\section*{Parametric magnon pairs above threshold: how S-theory fixes their number}

A pump of frequency $\omega_p$ feeds pairs of magnons with wavevectors $\mathbf k$ and $-\mathbf k$. Above a threshold the pairs grow, and in S-theory their mutual scattering turns their phase away from the pump until gain and loss balance. The problems below build that balance step by step. At each line marked \textbf{Predict}, write down an answer before reading the solution.

\subsection*{Conventions}

The classical amplitude $a_{\mathbf k}$ is normalised so that $n_{\mathbf k}=|a_{\mathbf k}|^2$ is the number of magnons in mode $\mathbf k$ per unit volume. The energy density is $\hbar H$, with
\begin{equation}
\begin{aligned}
H={}&\sum_{\mathbf k}\omega_{\mathbf k}|a_{\mathbf k}|^2
+\frac{hV}{2}\sum_{\mathbf k}\left(e^{-i\omega_p t}a_{\mathbf k}^*a_{-\mathbf k}^*+\mathrm{c.c.}\right)\\
&+T\sum_{\mathbf k,\mathbf k'}|a_{\mathbf k}|^2|a_{\mathbf k'}|^2
+\frac S2\sum_{\mathbf k,\mathbf k'}a_{\mathbf k}^*a_{-\mathbf k}^*a_{\mathbf k'}a_{-\mathbf k'} .
\end{aligned}
\label{eq:H}
\end{equation}
All sums run over both members of each pair. Here $h\ge 0$ is the pump field amplitude and $V>0$ its coupling to a pair. The real coefficients $T$ and $S\neq 0$ describe the frequency shift and the pair-pair scattering. The quantities $V$, $T$, $S$ and the amplitude damping rate $\Gamma>0$ are taken to be the same for all modes considered, and $\omega_{\mathbf k}=\omega_{-\mathbf k}$. The modes are taken to be dense enough in frequency that some pair can meet each resonance condition used below. With damping, the equation of motion is
\begin{equation}
i\left(\dot a_{\mathbf k}+\Gamma a_{\mathbf k}\right)=\frac{\partial H}{\partial a_{\mathbf k}^*}.
\label{eq:motion}
\end{equation}

\subsection*{Problem 1. What pump does a pair feel?}

Derive the equation of motion in the frame that rotates at $\omega_p/2$.

\textbf{Predict.} The last term of $H$ contains $a_{\mathbf k}^*a_{-\mathbf k}^*$, just as the pump term does. Will it act on a given pair as a frequency shift or as a second pump?

\textbf{Solution.} Put $a_{\mathbf k}=c_{\mathbf k}e^{-i\omega_pt/2}$ and $N=\sum_{\mathbf k}n_{\mathbf k}$. In the pump term, $a_{\mathbf k}^*$ occurs twice, once for the summation index $\mathbf k$ and once for $-\mathbf k$. This cancels the factor $1/2$. The same happens in the $S$ term. In the $T$ term, $|a_{\mathbf k}|^2$ occurs in either of the two sums, which produces a factor 2. The result is
\begin{equation}
i\left(\dot c_{\mathbf k}+\Gamma c_{\mathbf k}\right)=\Delta_{\mathbf k}c_{\mathbf k}+P\,c_{-\mathbf k}^*,
\label{eq:c}
\end{equation}
with
\begin{equation}
\Delta_{\mathbf k}=\omega_{\mathbf k}+2TN-\frac{\omega_p}{2},\qquad
P=hV+S\sum_{\mathbf k'}c_{\mathbf k'}c_{-\mathbf k'} .
\label{eq:P}
\end{equation}
The $S$ term is a second pump. The pairs already present add their own field to $hV$, with a phase set by the products $c_{\mathbf k'}c_{-\mathbf k'}$. The $T$ term shifts the frequency of every mode by $2TN$.

\subsection*{Problem 2. When does a weak pair grow?}

Take a total pump $P$ that is constant in time, and a pair so weak that its own contribution to $P$ can be dropped. Find its growth rate.

\textbf{Predict.} Which detuning $\Delta$ gives the fastest growth, and how large must $|P|$ then be?

\textbf{Solution.} The weak pair enters $P$ through the product $c_{\mathbf k}c_{-\mathbf k}$, so its contribution to the equation of motion is of third order in its amplitudes. To first order, \eqref{eq:c} and the complex conjugate of its partner equation give
\begin{equation}
\frac{d}{dt}\begin{pmatrix}c_{\mathbf k}\\ c_{-\mathbf k}^*\end{pmatrix}=
\begin{pmatrix}-\Gamma-i\Delta&-iP\\ iP^*&-\Gamma+i\Delta\end{pmatrix}
\begin{pmatrix}c_{\mathbf k}\\ c_{-\mathbf k}^*\end{pmatrix}.
\label{eq:matrix}
\end{equation}
An eigenvalue $\lambda$ obeys $(\lambda+\Gamma)^2+\Delta^2-|P|^2=0$, so
\begin{equation}
\lambda_\pm=-\Gamma\pm\sqrt{|P|^2-\Delta^2}.
\label{eq:lambda}
\end{equation}
For $P\ne0$ the real part of $\lambda_+$ is largest at $\Delta=0$, where it equals $|P|-\Gamma$. A resonant pair grows if $|P|>\Gamma$.

Before any pairs are excited, $P=hV$ and $N=0$. The threshold field is therefore
\begin{equation}
h_c=\frac{\Gamma}{V},
\label{eq:hc}
\end{equation}
and the first pairs to grow have $\omega_{\mathbf k}=\omega_p/2$.

\subsection*{Problem 3. Where do the surviving pairs sit?}

Let $h>h_c$, and look for a state in which every $c_{\mathbf k}$ is constant. Require also that no weak pair can grow on top of it. Find the detuning of the occupied pairs.

\textbf{Predict.} Suppose the occupied pairs were detuned. The total pump would have to be stronger to sustain them. What would an empty resonant pair do in that pump?

\textbf{Solution.} For constant amplitudes, \eqref{eq:c} becomes
\begin{equation}
(i\Gamma-\Delta_{\mathbf k})c_{\mathbf k}=P\,c_{-\mathbf k}^* .
\label{eq:stat}
\end{equation}
Taking the squared modulus gives $(\Gamma^2+\Delta_{\mathbf k}^2)n_{\mathbf k}=|P|^2n_{-\mathbf k}$. The partner equation is the same with $\mathbf k$ and $-\mathbf k$ exchanged. The ratio $n_{\mathbf k}/n_{-\mathbf k}$ thus equals its own inverse, so the two occupations are equal and
\begin{equation}
|P|^2=\Gamma^2+\Delta_{\mathbf k}^2 .
\label{eq:modP}
\end{equation}
If $\Delta_{\mathbf k}\neq0$ for an occupied pair, then $|P|>\Gamma$. A pair with zero detuning cannot be stationary and occupied in this pump, since \eqref{eq:modP} would demand $|P|=\Gamma$ for it. It is therefore empty, and by \eqref{eq:lambda} a weak amplitude in it grows at the rate $\sqrt{\Gamma^2+\Delta_{\mathbf k}^2}-\Gamma>0$. The detuned state fails the requirement.

The occupied pairs must lie on the surface
\begin{equation}
\omega_{\mathbf k}+2TN=\frac{\omega_p}{2},\qquad |P|=\Gamma .
\label{eq:surface}
\end{equation}
With this pump, $\lambda_+$ has a negative real part for every pair off the surface, so weak pairs there decay. On the surface $\lambda_+=0$.

The empty state $N=0$ does not meet the requirement either. There $P=hV>\Gamma$, and resonant pairs grow.

\textbf{Predict.} The frequency shift $2TN$ moves the original pairs out of resonance. Could it limit their number without the help of $S$?

The answer is no. With $S=0$ the total pump stays at $hV>\Gamma$ whatever $N$ is, which contradicts $|P|=\Gamma$. The shift changes which pairs are resonant and leaves their gain as it was.

\subsection*{Problem 4. How many magnons are there?}

Find $N$ and the phase of the pairs.

\textbf{Predict.} Is the condition $|P|=\Gamma$ sufficient to determine $N$?

\textbf{Solution.} Define the pair phase $\psi$ by $c_{\mathbf k}c_{-\mathbf k}=n_{\mathbf k}e^{-i\psi}$. Set $\Delta_{\mathbf k}=0$ in \eqref{eq:stat}, multiply by $c_{-\mathbf k}$ and divide by $n_{\mathbf k}=n_{-\mathbf k}$:
\begin{equation}
i\Gamma e^{-i\psi}=P .
\label{eq:phase}
\end{equation}
Since $P$ is common to all pairs, so is $\psi$. The sum in \eqref{eq:P} then equals $Ne^{-i\psi}$, and
\begin{equation}
P=hV+SN e^{-i\psi}.
\label{eq:Ptot}
\end{equation}

Consider first what the modulus alone would say. Equation \eqref{eq:Ptot} gives $|S|N=|P-hV|$. If $P$ could lie anywhere on the circle $|P|=\Gamma$, then $|S|N$ could take any value from $hV-\Gamma$ to $hV+\Gamma$. The modulus does not determine $N$. The missing information is the phase in \eqref{eq:phase}.

Insert \eqref{eq:Ptot} into \eqref{eq:phase} and multiply by $e^{i\psi}$:
\begin{equation}
i\Gamma=hV e^{i\psi}+SN .
\label{eq:balance}
\end{equation}
The imaginary and real parts are
\begin{equation}
hV\sin\psi=\Gamma,\qquad hV\cos\psi=-SN .
\label{eq:parts}
\end{equation}
Square and add them to obtain $(hV)^2=\Gamma^2+S^2N^2$. Hence
\begin{equation}
\boxed{\,N=\frac{\sqrt{(hV)^2-\Gamma^2}}{|S|}=\frac{\Gamma}{|S|}\sqrt{\left(\frac{h}{h_c}\right)^2-1}\,}
\label{eq:N}
\end{equation}

The geometry is a right triangle in the complex plane. By \eqref{eq:phase}, $P$ is perpendicular to $e^{-i\psi}$, and therefore to the field $SNe^{-i\psi}$ of the pairs. The two perpendicular sides have lengths $\Gamma$ and $|S|N$, and their difference as vectors is the external pump, the hypotenuse of length $hV$.

The magnon density rises steeply from zero at threshold, and above it runs between the two limits that the modulus condition alone would allow. The plot shows $|S|N/\Gamma$ from \eqref{eq:N} against $h/h_c$, together with the limits $(hV\pm\Gamma)/\Gamma$, with $\Gamma$, $V$ and $S$ held fixed.

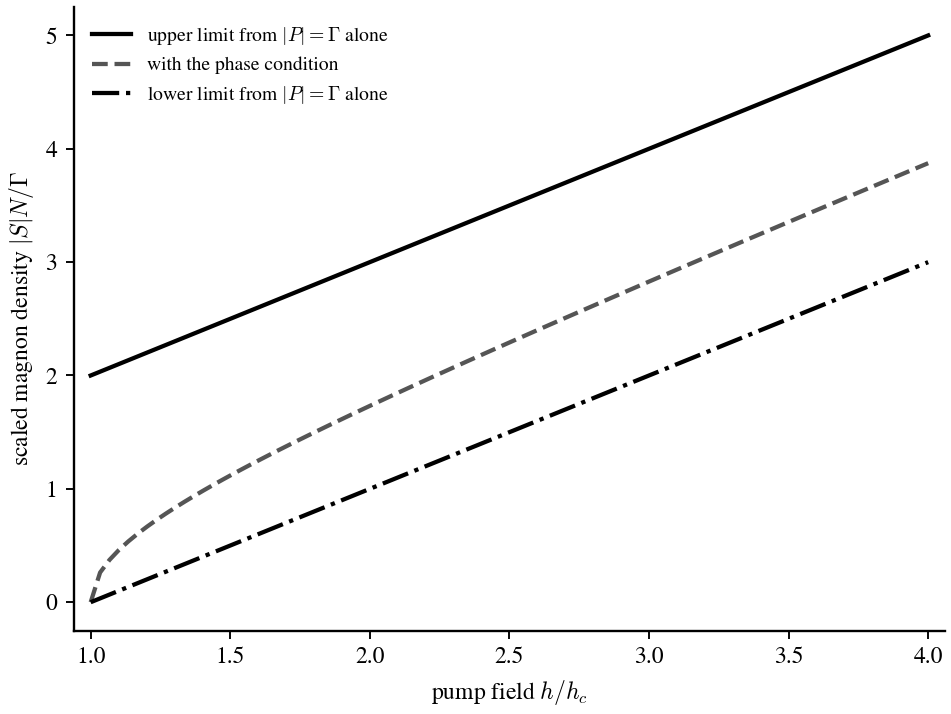

The first relation in \eqref{eq:parts} shows the role of dephasing. At threshold $\sin\psi=1$. For a stronger pump, $\sin\psi$ falls so that the effective gain $hV\sin\psi$ stays equal to the loss $\Gamma$.

\textbf{Predict.} The sine leaves two candidates for $\psi$ between $0$ and $\pi$. What selects one?

The cosine does. For $S>0$ it is negative above threshold, and $\psi$ lies between $\pi/2$ and $\pi$. For $S<0$ it is positive, and $\psi$ lies between $0$ and $\pi/2$.

\subsection*{Problem 5. Does the balance survive a disturbance?}

Let all occupied pairs change together, with a common factor in their occupations and a common phase $\psi$. Find the condition under which a small disturbance decays.

\textbf{Predict.} Add a few magnons to the stationary state. The phase $\psi$ responds first, and then the gain. Which of the coefficients $S$ and $T$ will enter?

\textbf{Solution.} Multiply \eqref{eq:c} by $c_{-\mathbf k}$, multiply the partner equation by $c_{\mathbf k}$, and add them. With $c_{\mathbf k}c_{-\mathbf k}=n_{\mathbf k}e^{-i\psi}$ and $n_{\mathbf k}=n_{-\mathbf k}$, separation into imaginary and real parts gives
\begin{equation}
\dot N=2N\left(hV\sin\psi-\Gamma\right),\qquad
\dot\psi=2\Delta+2\left(hV\cos\psi+SN\right).
\label{eq:dyn}
\end{equation}
The occupied pairs keep their wavevectors during the disturbance, so a change $\delta N$ shifts their detuning from zero to $2T\,\delta N$. Linearising about \eqref{eq:parts} gives
\begin{equation}
\frac{d}{dt}\begin{pmatrix}\delta N\\ \delta\psi\end{pmatrix}=
\begin{pmatrix}0&-2SN^2\\ 4T+2S&-2\Gamma\end{pmatrix}
\begin{pmatrix}\delta N\\ \delta\psi\end{pmatrix}.
\label{eq:lin}
\end{equation}
The trace is $-2\Gamma$ and the determinant is $4S(2T+S)N^2$. The eigenvalues are
\begin{equation}
\mu_\pm=-\Gamma\pm\sqrt{\Gamma^2-4S(2T+S)N^2}.
\label{eq:mu}
\end{equation}
Both have negative real parts if
\begin{equation}
S(2T+S)>0 .
\label{eq:stable}
\end{equation}
Both coefficients enter. If the product is negative, $\mu_+$ is positive and the stationary state is unstable. If $4S(2T+S)N^2>\Gamma^2$, the disturbance rings with the angular frequency
\begin{equation}
\Omega=\sqrt{4S(2T+S)N^2-\Gamma^2}
\label{eq:Omega}
\end{equation}
while its amplitude decays at the rate $\Gamma$.

\subsection*{Problem 6. What does the pump pay?}

Find the power per unit volume that the stationary state absorbs.

\textbf{Predict.} Magnons disappear at the rate $2\Gamma N$ per unit volume. What energy must the pump supply for each?

\textbf{Solution.} The pump does work through the explicit time dependence of $H$. In the stationary state,
\begin{equation}
\frac{\partial H}{\partial t}=\omega_p\,hV N\sin\psi .
\label{eq:work}
\end{equation}
Multiply by $\hbar$ and use $hV\sin\psi=\Gamma$:
\begin{equation}
W=\hbar\omega_p\Gamma N .
\label{eq:W}
\end{equation}
This equals $2\Gamma N$ times $\hbar\omega_p/2$. Each lost magnon therefore costs half a pump quantum.

\subsection*{Problem 7. A model of CsMnF$_3$ at 1.5 K}

A CsMnF$_3$ crystal is held at 1.5 K and pumped at $\omega_p/2\pi=$ 20 GHz with a field amplitude $h=$ 20 A/m. Its magnons are represented by a model with these assumed parameters:

\begin{itemize}
\item damping rate $\Gamma=$ 10⁶ s$^{-1}$;
\item pump coupling $V=$ 10⁵ m/(A\,s);
\item pair scattering $S=$ 10⁻¹¹ cm$^3$/s;
\item frequency shift coefficient $T=$ 5 × 10⁻¹² cm$^3$/s.
\end{itemize}

Find the threshold, the pair phase, the magnon density, the shift of the resonance surface, the response to a disturbance and the absorbed power. The results belong to this model.

\textbf{Predict.} Here $S>0$. Is the pair phase smaller or larger than 90 degrees?

\textbf{Solution.}

\textit{Threshold.} Equation \eqref{eq:hc} gives $h_c=$ 10.0 A/m. The applied field is 2.00 times as large, so the empty state is unstable.

\textit{Seed and first growth.} Before the pump acts, a mode at $\omega_p/2$ in equilibrium with the lattice has the Bose occupation
\begin{equation}
\bar n=\frac{1}{\exp\left(\hbar\omega_p/2k_B\Theta\right)-1},
\label{eq:bose}
\end{equation}
where $\Theta$ is the temperature. Its value is 2.65. These thermal magnons supply a weak amplitude for the instability. By \eqref{eq:lambda}, the growing part of a resonant amplitude increases at the rate $hV-\Gamma$. The corresponding occupation grows by a factor $e$ in a time $1/[2(hV-\Gamma)]=$ 500 ns, as long as the pairs are weak.

\textit{Phase.} From $\sin\psi=\Gamma/(hV)$ and $\cos\psi<0$, the phase is $\psi=$ 150 degrees. The other candidate, 30.0 degrees, has the same sine. With the same $N$ it would make the total pump 3.61 times $\Gamma$, in conflict with $|P|=\Gamma$.

\textit{Magnon density.} Equation \eqref{eq:N} gives
\begin{equation}
N=\frac{\sqrt{(hV)^2-\Gamma^2}}{|S|},
\end{equation}
which is 1.73 × 10¹⁷ cm$^{-3}$.

\textit{Resonance surface.} The upward shift of the mode frequencies is $2TN/2\pi=$ 0.276 MHz. The occupied modes are therefore those whose unshifted frequency $\omega_{\mathbf k}/2\pi$ lies this far below $\omega_p/4\pi=$ 10.0 GHz.

\textit{Stability.} Both $S$ and $2T+S$ are positive, so \eqref{eq:stable} holds. A uniform disturbance rings at $\Omega/2\pi=$ 0.763 MHz, and its amplitude falls by a factor $e$ in $1/\Gamma=$ 1000 ns.

\textit{Power.} Equation \eqref{eq:W} gives $W=$ 2.30 W/cm$^3$ while the pump is on.

\textbf{Predict.} Double $S$ and $T$ together, and leave the other parameters as they are. What happens to the density, the surface shift and the ringing frequency?

By \eqref{eq:N} the density halves. The products $SN$ and $TN$ stay the same, so the surface shift and $\Omega$ do not change. The phase depends on $\Gamma/(hV)$ and on the sign of $S$, and it stays the same as well. The absorbed power is proportional to $N$ and halves.